\section{Finite injection speed and the space-charge gain of cluster extraction}
\label{app:injection}

At a fixed extraction gap and a fixed speed of the extracted atoms, Child--Langmuir flow gives a singly charged cluster of mass $M$ a current limit $M/m$ times that of a singly charged dopant monomer of mass $m$. If the cluster holds $n$ dopant atoms, its limiting dopant flux is $nM/m$ times that of the monomer, which is $n^2$ when the cluster consists of dopant atoms alone. Both ratios rest on the assumption that the ions enter the gap at rest. When the two species instead enter with a common kinetic energy $W$, the gain falls by a fraction that is proportional, in first order, to $\sqrt{W/E}$, where $E$ is the final energy per dopant atom. This correction is derived below and evaluated for $\mathrm{P}_4^+$ against $\mathrm{P}^+$ at $E=1$~keV.

\subsection{Premises and conventions}

SI units are used, $e$ is the elementary charge and $\varepsilon_0$ the permittivity of vacuum. The model has four premises.

\begin{enumerate}
\item The gap lies between an entrance plane $x=0$ at potential $V$ and an exit plane $x=d$ at potential zero. The flow is steady, one-dimensional, electrostatic and nonrelativistic.
\item The gap contains one ion species at a time, of charge $+e$, treated as a continuous charge density. It contains no electrons, and the ions neither collide nor fragment.
\item All ions cross the entrance plane along $x$ with the same speed $v_0$, and the source supplies whatever current the gap accepts. The current limit is defined as the largest current density $J$ for which a steady flow exists with every ion moving forward throughout the gap.
\item Cluster and monomer are compared at the same $d$ and the same exit speed $v_1>v_0$. The target is at the potential of the exit plane, so that each dopant atom arrives with the energy $E=\tfrac12 mv_1^2$ in either case.
\end{enumerate}

The assumption under examination is the additional statement $v_0=0$. Formulas for a single species are written with the mass $M$, and those for the monomer follow on putting $M=m$ and $n=1$. The dopant flux is $\Gamma=nJ/e$, and the gain $G$ is the ratio of the limiting dopant flux of the cluster to that of the monomer. Conservation of energy fixes the voltage that each species needs:
\begin{equation}
eV=\tfrac12 M\left(v_1^2-v_0^2\right).
\label{eq:inj-voltage}
\end{equation}

\subsection{Steady flows for any injection speed}

Let $F(x)$ be the electric field along $x$ and $v(x)$ the ion speed. In a steady flow $J$ is independent of $x$, so the charge density is $J/v$. Gauss's law and Newton's second law read
\begin{equation}
\varepsilon_0\frac{dF}{dx}=\frac{J}{v},
\qquad
M\frac{dv}{dt}=eF,
\label{eq:inj-basic}
\end{equation}
where $t$ is the time since a given ion crossed the entrance plane. The field experienced by this ion changes at the rate $dF/dt=v\,dF/dx=J/\varepsilon_0$, which is constant. Differentiating the equation of motion once therefore gives
\begin{equation}
\frac{d^2v}{dt^2}=k,
\qquad
k\equiv\frac{eJ}{\varepsilon_0M}.
\label{eq:inj-k}
\end{equation}
With $a=eF(0)/M$ for the acceleration at the entrance, two further integrations yield
\begin{equation}
v(t)=v_0+at+\tfrac12kt^2,
\qquad
x(t)=v_0t+\tfrac12at^2+\tfrac16kt^3.
\label{eq:inj-path}
\end{equation}

The ion reaches the exit after a transit time $\tau$, so that $x(\tau)=d$ and $v(\tau)=v_1$. These two conditions are linear in $k$ and $a$, and their solution is
\begin{align}
k(\tau)&=\frac{6(v_0+v_1)}{\tau^2}-\frac{12d}{\tau^3},
\label{eq:inj-ktau}\\
a(\tau)&=\frac{6d}{\tau^2}-\frac{4v_0+2v_1}{\tau}.
\label{eq:inj-atau}
\end{align}
Every steady flow is thus labelled by its transit time. Conversely, a value of $\tau$ describes an admissible flow if $k\ge0$ and $v(t)>0$ for $0<t<\tau$, because $x(t)$ can then be inverted to give a speed and a field that satisfy Eq.~\eqref{eq:inj-basic}. The empty gap, $k=0$, has the transit time $2d/(v_0+v_1)$ of uniform acceleration. Finding the current limit amounts to finding the largest value of $k(\tau)$ among the admissible flows.

\subsection{Where the assumption enters}

For $v_0=0$, Eqs.~\eqref{eq:inj-ktau} and \eqref{eq:inj-atau} give
\begin{equation}
a=\frac{2(3d-v_1\tau)}{\tau^2},
\qquad
\frac{dk}{d\tau}=\frac{12(3d-v_1\tau)}{\tau^4}.
\label{eq:inj-rest}
\end{equation}
An ion at rest cannot move into a retarding field, so admissibility requires $a\ge0$, that is $\tau\le3d/v_1$. Over this range $k$ increases with $\tau$. The largest current is therefore reached at $\tau=3d/v_1$, where the entrance field vanishes and $k=2v_1^3/9d^2$. By Eqs.~\eqref{eq:inj-k} and \eqref{eq:inj-voltage} the limit is
\begin{equation}
J_0=\frac{2\varepsilon_0Mv_1^3}{9ed^2}
=\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{d^2},
\label{eq:inj-child}
\end{equation}
which is the Child--Langmuir law.

At fixed $v_1$ the voltage is proportional to $M$, so the factor $V^{3/2}$ outweighs the factor $M^{-1/2}$ by one power of the mass. With the subscripts c and m for cluster and monomer, the current ratio and the gain are
\begin{equation}
\frac{J_{0,\mathrm c}}{J_{0,\mathrm m}}=\frac{M}{m},
\qquad
G_0=n\,\frac{M}{m}.
\label{eq:inj-G0}
\end{equation}
For a cluster made of $n$ dopant atoms and nothing else, $M=nm$ and $G_0=n^2$.

The assumption $v_0=0$ has been used in three places. It removed $v_0^2$ from the voltage in Eq.~\eqref{eq:inj-voltage}, which is a change of second order in $v_0/v_1$. It replaced the sum $v_0+v_1$ by $v_1$ in Eq.~\eqref{eq:inj-ktau}, which is a change of first order. It also excluded a retarding field at the entrance, and thereby supplied the boundary condition $F(0)=0$ of the limiting flow. A moving ion can cross a retarding region, so for $v_0>0$ the entrance field has to be found anew from the maximisation.

\subsection{The current limit for a finite injection speed}

Write $w=v_0+v_1$. Equation~\eqref{eq:inj-ktau} can be rearranged into
\begin{equation}
\frac{2w^3}{9d^2}-k(\tau)
=\frac{2\,(w\tau-3d)^2\,(w\tau+6d)}{9d^2\tau^3}.
\label{eq:inj-square}
\end{equation}
The right-hand side is non-negative for every $\tau>0$ and vanishes at $w\tau=3d$. The greatest value of $k$, and the transit time and entrance acceleration that belong to it, are therefore
\begin{equation}
k_*=\frac{2w^3}{9d^2},
\qquad
\tau_*=\frac{3d}{w},
\qquad
a_*=-\frac{2v_0w}{3d}.
\label{eq:inj-star}
\end{equation}

Since $a_*$ is negative, the ions are first slowed, and it remains to be shown that they do not stop. Inserting Eq.~\eqref{eq:inj-star} into Eq.~\eqref{eq:inj-path} and completing the square gives
\begin{equation}
v(t)=\frac{v_0v_1}{w}+\tfrac12k_*(t-t_{\mathrm b})^2,
\qquad
t_{\mathrm b}=\frac{3v_0d}{w^2}.
\label{eq:inj-vmin}
\end{equation}
The smallest speed, $v_0v_1/w$, is positive for $v_0>0$, so the flow is admissible and $k_*$ determines the current limit. In terms of the speed ratio $\beta=v_0/v_1$ the limit is
\begin{equation}
J_{\lim}=\frac{2\varepsilon_0M(v_0+v_1)^3}{9ed^2}
=J_0\,(1+\beta)^3.
\label{eq:inj-limit}
\end{equation}
It reduces to Eq.~\eqref{eq:inj-child} at $\beta=0$, and its first relative correction is $3\beta$. The kinetic energy at entry is the fraction $\beta^2$ of that at exit, so the correction goes as the square root of the energy ratio.

The point of smallest speed is a maximum of the potential, that is, a barrier raised by the space charge of the beam. Its position is $x(t_{\mathrm b})$, and its height above the entrance potential follows from the kinetic energy lost on the way to it:
\begin{equation}
x_{\mathrm b}=\frac{\beta^2(3+\beta)}{(1+\beta)^3}\,d,
\qquad
\Delta\phi=\frac{Mv_0^2}{2e}\left[1-\frac{1}{(1+\beta)^2}\right].
\label{eq:inj-barrier}
\end{equation}
As $\beta\to0$ the barrier flattens and moves into the entrance plane, and the condition $F(0)=0$ is recovered.

The coefficient 3 can be divided between two effects. The charge per unit area in the gap is the current density times the transit time, which at the limit is
\begin{equation}
Q=J_{\lim}\tau_*=\frac{2\varepsilon_0Mv_1^2}{3ed}\,(1+\beta)^2.
\label{eq:inj-charge}
\end{equation}
The gap thus holds more charge by the factor $(1+\beta)^2$, and by Eq.~\eqref{eq:inj-star} it passes this charge in a time shorter by the factor $1+\beta$. Of the first-order term $3\beta$, the stored charge contributes $2\beta$ and the faster transit contributes $\beta$.

\subsection{The correction to the gain}

Applying Eq.~\eqref{eq:inj-limit} to each species at the same $d$ and $v_1$ gives
\begin{equation}
\frac{G}{G_0}
=\left(\frac{1+\beta_{\mathrm c}}{1+\beta_{\mathrm m}}\right)^{3}.
\label{eq:inj-general}
\end{equation}
The current ratio $M/m$ is multiplied by the same factor, since the number of dopant atoms per ion is unchanged. If the two species enter with the same speed, the factor is unity and Eq.~\eqref{eq:inj-G0} holds without correction. A change in the gain therefore requires a difference between the injection speeds, and in first order it is the fraction $3(\beta_{\mathrm c}-\beta_{\mathrm m})$.

To fix this difference, take a model source in which each ion falls from rest through the same potential drop before it reaches the entrance plane. Both species carry the charge $e$, so both enter with the same kinetic energy $W$, and the heavier one enters more slowly. Define
\begin{equation}
b=\sqrt{\frac{W}{E}},
\qquad
r=\sqrt{\frac{m}{M}},
\label{eq:inj-br}
\end{equation}
where $0<r<1$, and $b<1$ by the fourth premise. Then $\beta_{\mathrm m}=b$ and $\beta_{\mathrm c}=rb$, and the gain becomes
\begin{equation}
G=G_0\left(\frac{1+rb}{1+b}\right)^{3}=G_0\,(1-y)^3,
\qquad
y=\frac{(1-r)\,b}{1+b}.
\label{eq:inj-gain}
\end{equation}
Separating the term linear in $b$ gives the first correction,
\begin{equation}
G=n\,\frac{M}{m}\left[1-3\left(1-\sqrt{\frac{m}{M}}\right)\sqrt{\frac{W}{E}}+R\right].
\label{eq:inj-first}
\end{equation}
The correction is negative because the injection energy raises the limit of the monomer by a larger factor than that of the cluster.

The remainder $R$ follows from expanding the cube in Eq.~\eqref{eq:inj-gain}:
\begin{equation}
R=\frac{3(1-r)\,b^2}{1+b}+y^2(3-y).
\label{eq:inj-remainder}
\end{equation}
For $b>0$ both terms are positive. The first is smaller than $3(1-r)b^2$, and the second is smaller than $3(1-r)^2b^2$ because $y<(1-r)b$. Adding these bounds gives
\begin{equation}
0<R<3(1-r)(2-r)\,\frac{W}{E}.
\label{eq:inj-bound}
\end{equation}
The first-order formula therefore underestimates the gain, by a fraction of $G_0$ that is at most of order $W/E$.

Since $y$ increases with $b$, the gain falls monotonically as $W/E$ grows. For a prescribed fractional deficit $\delta=1-G/G_0$, Eq.~\eqref{eq:inj-gain} can be inverted to give the injection energy at which that deficit is reached:
\begin{equation}
W_\delta=E\left(\frac{y_\delta}{1-r-y_\delta}\right)^{2},
\qquad
y_\delta=1-(1-\delta)^{1/3}.
\label{eq:inj-inverse}
\end{equation}
This inversion applies for $y_\delta<(1-r)/2$, which is the condition $b<1$. At fixed $W/E$ the deficit also grows with the cluster mass, but $G/G_0$ stays above $(1+b)^{-3}$, the value it approaches as $r\to0$. For $M=nm$ and large $n$ the gain thus remains proportional to $n^2$, with a prefactor that is reduced from unity to $(1+b)^{-3}$.

\subsection{Dependence on the entrance condition and on the voltage setting}

Equation~\eqref{eq:inj-limit} was obtained by letting the entrance field take the value that maximises the current. An alternative is to retain $F(0)=0$ as a boundary condition when $v_0>0$. Multiplying Gauss's law by $F$ and using $eF=Mv\,dv/dx$ gives an equation that integrates at once to
\begin{equation}
\tfrac12\varepsilon_0\left[F^2-F(0)^2\right]=\frac{MJ}{e}\,(v-v_0).
\label{eq:inj-momentum}
\end{equation}
The electrostatic stress is thus balanced by the momentum flux that the ions have gained, which is linear in $v_0$. With $F(0)=0$ and $dx=Mv\,dv/eF$, the width of the gap is
\begin{equation}
d=\sqrt{\frac{\varepsilon_0M}{2eJ}}\int_{v_0}^{v_1}\frac{v\,dv}{\sqrt{v-v_0}}
=\frac23\sqrt{\frac{\varepsilon_0M}{2eJ}}\,\sqrt{v_1-v_0}\,(v_1+2v_0).
\label{eq:inj-width}
\end{equation}
Solving for the current density gives the zero-field value
\begin{equation}
J_{\mathrm z}=J_0\,(1-\beta)(1+2\beta)^2=J_0\left(1+3\beta-4\beta^3\right).
\label{eq:inj-zero}
\end{equation}
It lies below the limit by $J_{\lim}-J_{\mathrm z}=J_0(3\beta^2+5\beta^3)$. The barrier therefore contributes to the current from second order onward, and the term $3\beta$ is common to both entrance conditions. The gain formed from the zero-field currents is
\begin{equation}
G_{\mathrm z}=G_0\,\frac{1+3rb-4r^3b^3}{1+3b-4b^3},
\label{eq:inj-Gz}
\end{equation}
and its term linear in $b$ is that of Eq.~\eqref{eq:inj-first}.

A second alternative is to leave each voltage at its value for ions starting from rest, $eV=ME/m$, in place of lowering it by $W/e$ as Eq.~\eqref{eq:inj-voltage} requires. With $v_1=\sqrt{2E/m}$ kept as the reference speed in $\beta$, the ions then leave at $v_1\sqrt{1+\beta^2}$. Using this exit speed in Eq.~\eqref{eq:inj-limit} gives the gain at unadjusted voltages,
\begin{equation}
G_{\mathrm u}=G_0\left(\frac{rb+\sqrt{1+r^2b^2}}{b+\sqrt{1+b^2}}\right)^{3}.
\label{eq:inj-Gu}
\end{equation}
The square roots differ from unity in second order, so the linear term is again that of Eq.~\eqref{eq:inj-first}. Of the three places where $v_0=0$ was used, the sum $v_0+v_1$ in Eq.~\eqref{eq:inj-ktau} thus accounts for the whole first correction.

\subsection{Size of the correction for $\mathrm{P}_4^+$ against $\mathrm{P}^+$}

Take $m=30.974$~amu for phosphorus and set each ion mass equal to the sum of its atomic masses, so that $n=4$, $M=4m$, $r=\tfrac12$ and $G_0=16$. At $E=1$~keV per phosphorus atom both species leave the gap at 78.9~km/s. Equations~\eqref{eq:inj-first} and \eqref{eq:inj-bound} become
\begin{equation}
G=16\left[1-\frac32\sqrt{\frac{W}{E}}+R\right],
\qquad
0<R<\frac94\,\frac{W}{E}.
\label{eq:inj-P4}
\end{equation}

The model is completed by an assumed gap $d=5$~mm and an assumed injection energy $W=2$~eV, and the numbers that follow are those of this model. The gap sets the scale of the current densities and cancels from the gain. The injection energy is 0.20\% of the final energy of the monomer, while its injection speed is 4.47\% of the final speed. Table~\ref{tab:inj-flows} gives the limiting flows of the two species.

\begin{table}[ht]
\centering
\caption{Limiting flows at $E=1$~keV per phosphorus atom for the assumed $d=5$~mm and $W=2$~eV. Dopant fluxes are expressed as equivalent current densities $e\Gamma=nJ$, and the subscript 0 denotes ions starting from rest.}
\label{tab:inj-flows}
\begin{tabular}{lcc}
\hline
Quantity & $\mathrm{P}^+$ & $\mathrm{P}_4^+$\\
\hline
Speed ratio $\beta$ & 0.0447 & 0.0224\\
Voltage $V$ (kV) & 0.998 & 3.998\\
$J_0$ (mA\,cm$^{-2}$) & 1.24 & 4.97\\
$J_{\lim}$ (mA\,cm$^{-2}$) & 1.42 & 5.31\\
$e\Gamma_0$ (mA\,cm$^{-2}$) & 1.24 & 19.9\\
$e\Gamma_{\lim}$ (mA\,cm$^{-2}$) & 1.42 & 21.2\\
Transit time $\tau_*$ (ns) & 182 & 186\\
Barrier position $x_{\mathrm b}$ ($\mu$m) & 26.7 & 7.07\\
Barrier height $\Delta\phi$ (mV) & 168 & 86.5\\
\hline
\end{tabular}
\end{table}

The finite injection speed raises the limit of $\mathrm{P}^+$ by 14.0\% and that of $\mathrm{P}_4^+$ by 6.86\%. The current ratio consequently falls from 4 to 3.75, and the gain in phosphorus flux falls from 16 to 14.99, a deficit of 6.28\%. The first-order term of Eq.~\eqref{eq:inj-P4} gives a deficit of 6.71\% and a gain of 14.93. The difference between the two deficits is the remainder, $R=0.424$\%, which lies below its bound of 0.450\%. Because of the square root, the deficit is 31 times the energy ratio $W/E$.

The zero-field condition gives $G_{\mathrm z}=15.06$, and the unadjusted voltages give $G_{\mathrm u}=14.96$. Each differs from $G$ by less than a tenth of the correction $G_0-G$. Table~\ref{tab:inj-scan} shows how the correction depends on the assumed injection energy.

The expansion that leads from Eq.~\eqref{eq:inj-gain} to Eq.~\eqref{eq:inj-P4} is tested in the figure, where the full gain $G$, its first-order approximation and the alternatives $G_{\mathrm z}$ and $G_{\mathrm u}$ are plotted against $W$ at $E=1$~keV per atom. The four curves share the term in $\sqrt{W/E}$, so they fall together from $G_0=16$ and are still close to one another at the assumed $W=2$~eV. At higher injection energies the terms of higher order separate them, and the first-order formula underestimates $G$ by a growing amount.

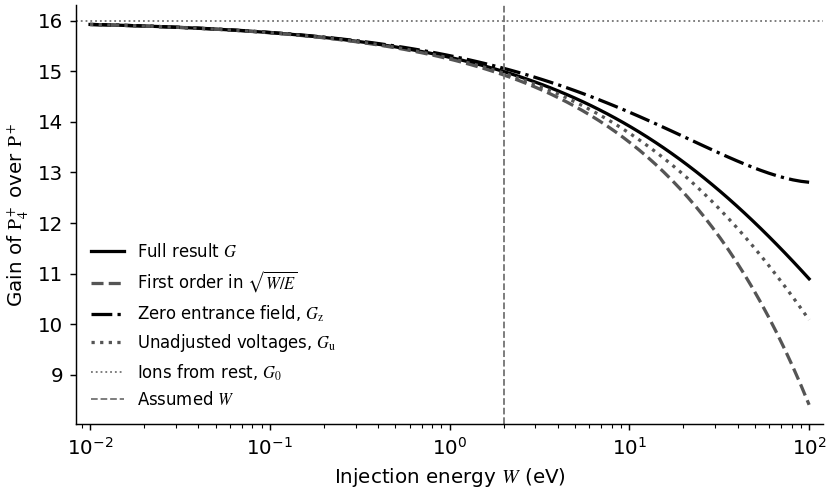

\begin{table}[ht]
\centering
\caption{Gain of $\mathrm{P}_4^+$ over $\mathrm{P}^+$ at $E=1$~keV per atom for several assumed injection energies. The first-order gain is Eq.~\eqref{eq:inj-P4} without $R$; the last two columns follow from Eq.~\eqref{eq:inj-gain}.}
\label{tab:inj-scan}
\begin{tabular}{ccccc}
\hline
$W$ (eV) & $b$ & First-order gain & $G$ & $\delta$ (\%)\\
\hline
0.5 & 0.0224 & 15.46 & 15.48 & 3.2\\
2 & 0.0447 & 14.93 & 14.99 & 6.3\\
5 & 0.0707 & 14.30 & 14.47 & 9.6\\
10 & 0.100 & 13.60 & 13.92 & 13.0\\
\hline
\end{tabular}
\end{table}

By Eq.~\eqref{eq:inj-inverse}, the value 16 holds to within 1\% at this implantation energy if $W$ is below 45~meV. Since the gain depends on the two energies through their ratio, lowering $E$ acts in the same way as raising $W$. At $E=250$~eV per atom and the same assumed $W=2$~eV, the gain is 14.11 and the deficit is 11.8\%.

These results hold for steady, planar, collisionless flow of one singly charged species in an electron-free gap, with a single injection speed for each species and the same injection energy for both. Under these premises the gain of $\mathrm{P}_4^+$ over $\mathrm{P}^+$ lies between $16\,(1-\tfrac32\sqrt{W/E})$ and $16$ for every $0<W<E$.